\section{Activation entropy of an interstitial jump from Snoek and diffusion data: O in Nb}

\subsection{Data and problem}

Oxygen in niobium is modelled as a dilute solute of mass $m=16$~amu on the octahedral sites of a bcc lattice. Under a small oscillating stress along $[100]$ at fixed temperature $T_i$, the loss compliance peaks at the frequency $f_i$. There are $n=5$ readings:
\begin{center}
\begin{tabular}{lccccc}
\hline
$T_i$ (K) & $380$ & $410$ & $440$ & $470$ & $500$ \\
$f_i$ (Hz) & $0.0336$ & $0.418$ & $4.06$ & $27.0$ & $152$ \\
\hline
\end{tabular}
\end{center}
A diffusion run at $T_D=500$~K gives $D_*=2.9 \times 10^{-18}$~m$^2$/s. All readings are made for the exercise and rounded, so the inferred parameters are those of the model. The errors of $\ln f_i$ and $\ln D_*$ are independent and have zero mean, with standard deviations $\sigma=0.03$ and $\sigma_D=0.1$.

Sought are the migration enthalpy $H_m$, the activation entropy $S_m$, the lattice parameter $a$, the diffusion prefactor $D_0$ and the softening coefficient $\beta$ of the elastic modulus, with their errors.

\subsection{Forward model}

Let $k$ be Boltzmann's constant, and take $a$ as independent of temperature. For classical motion without recrossing and a harmonic well ($kT\ll H_m$), transition-state theory gives the rate along one jump path as
\begin{equation}
w=\nu\,e^{-G_m/kT}=\nu\,e^{S_m/k}\,e^{-H_m/kT}.
\label{eq:wz-rate}
\end{equation}
Here $\nu$ is the vibration frequency along the path, and $G_m=H_m-TS_m$ is the Gibbs energy of the dividing surface relative to the well with that vibration removed.

The Wert--Zener premise is that $G_m$ is the work of a fixed elastic strain, so that $G_m=G_0\,\mu(T)/\mu_0$ for a modulus $\mu$. We take $\mu$ as linear in $T$ from room temperature through the range of the data, with $\mu_0$ its extrapolation to $T=0$:
\begin{equation}
\frac{\mu}{\mu_0}=1-\beta\,\frac{T}{T_{\rm melt}},\qquad
\beta=-\frac{d(\mu/\mu_0)}{d(T/T_{\rm melt})}.
\label{eq:wz-modulus}
\end{equation}
The melting temperature sets the scale of $\beta$; the model has an assumed $T_{\rm melt}=2700$~K. Then $S_m=-dG_m/dT=\beta G_0/T_{\rm melt}$ and $H_m=G_m+TS_m=G_0$. Both are constant, and
\begin{equation}
S_m=\beta\,\frac{H_m}{T_{\rm melt}}.
\label{eq:wz-entropy}
\end{equation}

The second premise is that $\nu$ follows from the sinusoidal profile $V(\xi)=\tfrac12H_m[1-\cos(2\pi\xi/d)]$, where $\xi$ is the distance along a jump of length $d$. The curvature at the minimum is $2\pi^2H_m/d^2$, and neighbouring octahedral sites are $d=a/2$ apart, so
\begin{equation}
\nu=\frac{1}{2\pi}\sqrt{\frac{V''(0)}{m}}=\sqrt{\frac{H_m}{2md^2}}=\frac1a\sqrt{\frac{2H_m}{m}}.
\label{eq:wz-nu}
\end{equation}

The octahedral sites form three classes, labelled 1, 2, 3 by the cube axis on which their two nearest host atoms lie. Each site has four neighbours, in two opposite pairs, one pair from each of the other classes. Every jump therefore has zero mean displacement, whatever the preceding jumps were, and $\langle r^2\rangle=4wd^2t$ after a time $t$. Cubic symmetry gives $\langle r^2\rangle=6Dt$, whence
\begin{equation}
D=\frac{a^2w}{6}=D_0\,e^{-H_m/kT},\qquad D_0=\frac{a^2}{6}\,\nu\,e^{S_m/k}.
\label{eq:wz-D}
\end{equation}

Without stress the fractions $p_j$ of solute in the three classes, which sum to one, obey
\begin{equation}
\dot p_1=-4wp_1+2w(p_2+p_3)=-6w\left(p_1-\tfrac13\right).
\end{equation}
The Snoek relaxation time is thus $\tau=1/(6w)$, and
\begin{equation}
\tau=\tau_0\,e^{H_m/kT},\qquad \frac1{\tau_0}=6\nu\,e^{S_m/k},\qquad D=\frac{a^2}{36\,\tau}.
\label{eq:wz-tau}
\end{equation}
A small stress along axis 1 shifts the equilibrium value of $q=p_1-\tfrac13$ to $q_{\rm eq}$, proportional to the stress, so that $\tau\dot q+q=q_{\rm eq}$. The anelastic strain is proportional to $q$. For a stress varying as $e^{i\omega t}$ we have $q=q_{\rm eq}/(1+i\omega\tau)$, and the loss compliance is proportional to $\omega\tau/(1+\omega^2\tau^2)$. At fixed temperature it peaks at $\omega\tau=1$, so each reading gives $\tau_i=1/(2\pi f_i)$.

\subsection{Inversion}

Put $x_i=1/kT_i$, $x_D=1/kT_D$ and $y_i=\ln(t_0/\tau_i)$ with $t_0=1$~s. A bar denotes the mean over the $n$ readings; let $u_i=x_i-\bar x$ and $U=\sum_i u_i^2$. Equation~\eqref{eq:wz-tau} is the straight line $y=c-H_m(x-\bar x)$, and least squares with equal weights gives
\begin{equation}
c=\bar y,\qquad H_m=-\frac1U\sum_i u_iy_i .
\label{eq:wz-fit}
\end{equation}
The data yield $c=2.929$ and $H_m=1.149$~eV, so that $H_m/kT=26.7$ at the highest temperature. The residuals $r_i$ give $\chi^2=\sum_i r_i^2/\sigma^2=2.4$ for three degrees of freedom.

The two prefactors and the lattice parameter follow as
\begin{equation}
\tau_0=t_0\,e^{-c-H_m\bar x},\qquad D_0=D_*\,e^{H_mx_D},\qquad a=6\sqrt{D_0\tau_0}.
\label{eq:wz-pre}
\end{equation}
Equations~\eqref{eq:wz-nu}, \eqref{eq:wz-D} and \eqref{eq:wz-tau} give $D_0/\tau_0=a^2\nu^2e^{2S_m/k}=(2H_m/m)\,e^{2S_m/k}$, from which $a$ has dropped out. With $s=S_m/k$ and Eq.~\eqref{eq:wz-entropy},
\begin{equation}
s=\frac12\ln\frac{mD_0}{2H_m\tau_0},\qquad \beta=\frac{kT_{\rm melt}}{H_m}\,s .
\label{eq:wz-inverse}
\end{equation}
The results are $\tau_0=2.8 \times 10^{-15}$~s, $D_0=1.1 \times 10^{-6}$~m$^2$/s, $a=0.332$~nm, $\nu=1.12 \times 10^{13}$~Hz, $s=1.69$ and $\beta=0.341$. The activation entropy multiplies the prefactor $a^2\nu/6$ by $e^s=5.4$.

The Snoek peak frequency $f=1/(2\pi\tau)$ is plotted on a logarithmic scale against $x=1/kT$, with the five readings and the fitted line, whose slope gives $H_m=1.149$~eV. The lower line is Eq.~\eqref{eq:wz-tau} with the same $H_m$ and $\nu=1.12 \times 10^{13}$~Hz but with $S_m=0$. The readings lie above it by the same factor $e^s$ throughout, so the activation entropy appears as the vertical offset between two parallel lines.

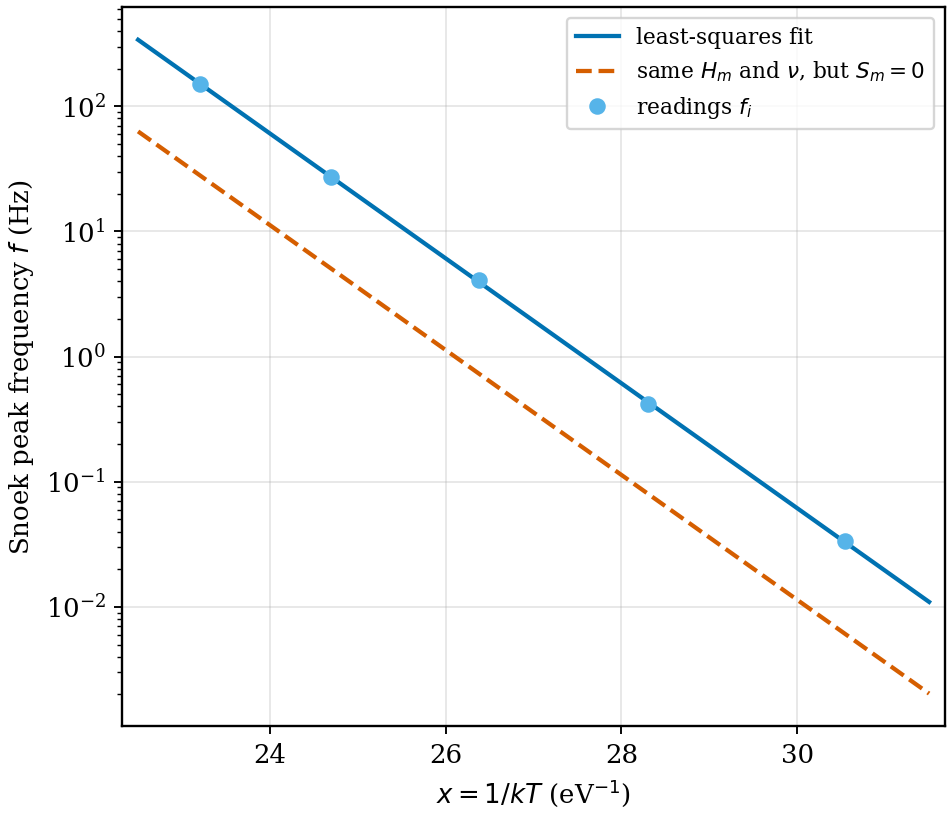

\subsection{Propagation of random errors}

We work to first order in the errors and first take the temperatures as free of error. By Eq.~\eqref{eq:wz-fit}, $\delta c=\sum_i\delta y_i/n$ and $\delta H_m=-\sum_iu_i\,\delta y_i/U$. Their variances are $\sigma^2/n$ and $\sigma_H^2=\sigma^2/U$, and their covariance vanishes because $\sum_iu_i=0$. With $\delta z=\delta\ln D_*$, the three errors $\delta c$, $\delta H_m$ and $\delta z$ are uncorrelated.

Differentiating Eqs.~\eqref{eq:wz-pre} and \eqref{eq:wz-inverse} gives
\begin{equation}
\begin{aligned}
\delta\ln D_0&=\delta z+x_D\,\delta H_m,\\
\delta\ln a&=\tfrac12\left[\delta z-\delta c+(x_D-\bar x)\,\delta H_m\right],\\
\delta s&=\tfrac12(\delta c+\delta z)+L\,\frac{\delta H_m}{H_m},\\
\delta\beta&=\frac{kT_{\rm melt}}{H_m}\left[\delta s-s\,\frac{\delta H_m}{H_m}\right],
\end{aligned}
\label{eq:wz-diff}
\end{equation}
where
\begin{equation}
L=\tfrac12\left[H_m(\bar x+x_D)-1\right]=28.1.
\end{equation}
The first term of $L$ comes from extrapolating both Arrhenius lines to $1/T=0$, the second from $\nu\propto H_m^{1/2}$. With $\eta=\sigma_H/H_m$ and $v=(\sigma^2/n+\sigma_D^2)/4$, the variances are
\begin{equation}
\begin{aligned}
\sigma_{\ln D_0}^2&=\sigma_D^2+x_D^2\sigma_H^2, &
\sigma_{\ln a}^2&=v+\tfrac14(x_D-\bar x)^2\sigma_H^2,\\
\sigma_s^2&=v+L^2\eta^2, &
\sigma_\beta^2&=\left(\frac{kT_{\rm melt}}{H_m}\right)^2\left[v+(L-s)^2\eta^2\right].
\end{aligned}
\label{eq:wz-var}
\end{equation}
The inferred parameters, each with one standard deviation, are
\begin{equation}
\begin{aligned}
H_m&=(1.149\pm0.005)\ \mathrm{eV}, &
a&=(0.332\pm0.017)\ \mathrm{nm},\\
S_m/k&=1.69\pm0.14, &
\beta&=0.341\pm0.026,
\end{aligned}
\end{equation}
and $\sigma_{\ln D_0}=0.16$. The relative error is $0.45$\% for $H_m$ and $8.1$\% for $S_m$. The slope term $L^2\eta^2$ supplies $86$\% of $\sigma_s^2$, so removing the error of the diffusion reading would leave $\sigma_s=0.13$. The errors of $s$ and $H_m$ have the correlation coefficient $L\eta/\sigma_s=0.93$; this correlation is why $L-s$ stands in $\sigma_\beta$.

\subsection{Systematic errors}

Let every temperature reading be too high by a small $\Delta T$. At the stated temperatures the data are then in error by $\delta y_i=-H_mkx_i^2\Delta T$ and $\delta z=-H_mkx_D^2\Delta T$. Equations~\eqref{eq:wz-fit} and \eqref{eq:wz-diff} give
\begin{equation}
\frac{\delta H_m}{H_m}=\frac{k\Delta T}{U}\sum_iu_ix_i^2,\qquad
\delta s=L\,\frac{\delta H_m}{H_m}-\frac{H_mk\Delta T}{2}\left(\overline{x^2}+x_D^2\right).
\end{equation}
An offset $\Delta T=1$~K raises $H_m$ by $5.3$~meV, $s$ by $0.068$ and $\beta$ by $0.012$. Repeating the readings with the same thermometer leaves these shifts unchanged.

The rate~\eqref{eq:wz-rate} contains $\nu$ and $S_m$ through the product $\nu e^{s}$, so their separation rests on the sinusoidal profile. A profile with frequency $\lambda\nu$ fits the data equally well, with the same $H_m$, $a$ and $D_0$, but with $s$ lowered by $\ln\lambda$. For $\lambda=2$ this lowers $\beta$ by $(kT_{\rm melt}/H_m)\ln2=0.14$, which exceeds $\sigma_\beta$.

\subsection{Implied softening of the modulus}

Any pair $H_m$, $S_m$ defines a $\beta$ through Eq.~\eqref{eq:wz-entropy}, so the quality of the fit does not test the strain-work premise. The premise does predict the slope of the modulus. The ratio $b=\beta/T_{\rm melt}=S_m/H_m$ is independent of the assumed melting temperature, and Eq.~\eqref{eq:wz-modulus} gives, in terms of the modulus $\mu_r$ at a reference temperature $T_r$,
\begin{equation}
\mu'=\frac{d\mu}{dT}=-\frac{b\,\mu_r}{1-bT_r},\qquad
\sigma_{\mu'}=\frac{\mu_r}{(1-bT_r)^2}\,\frac{\sigma_\beta}{T_{\rm melt}}.
\end{equation}
We identify $\mu$ with the tetragonal shear modulus $(C_{11}-C_{12})/2$. The compiled room-temperature values for Nb listed by Blaschke, $C_{11}=246.5$~GPa and $C_{12}=134.5$~GPa, are treated as free of error and give $\mu_r=56$~GPa. With room temperature assumed to be $T_r=293$~K, the model predicts $\mu'=(-7.4\pm0.6)$~MPa/K.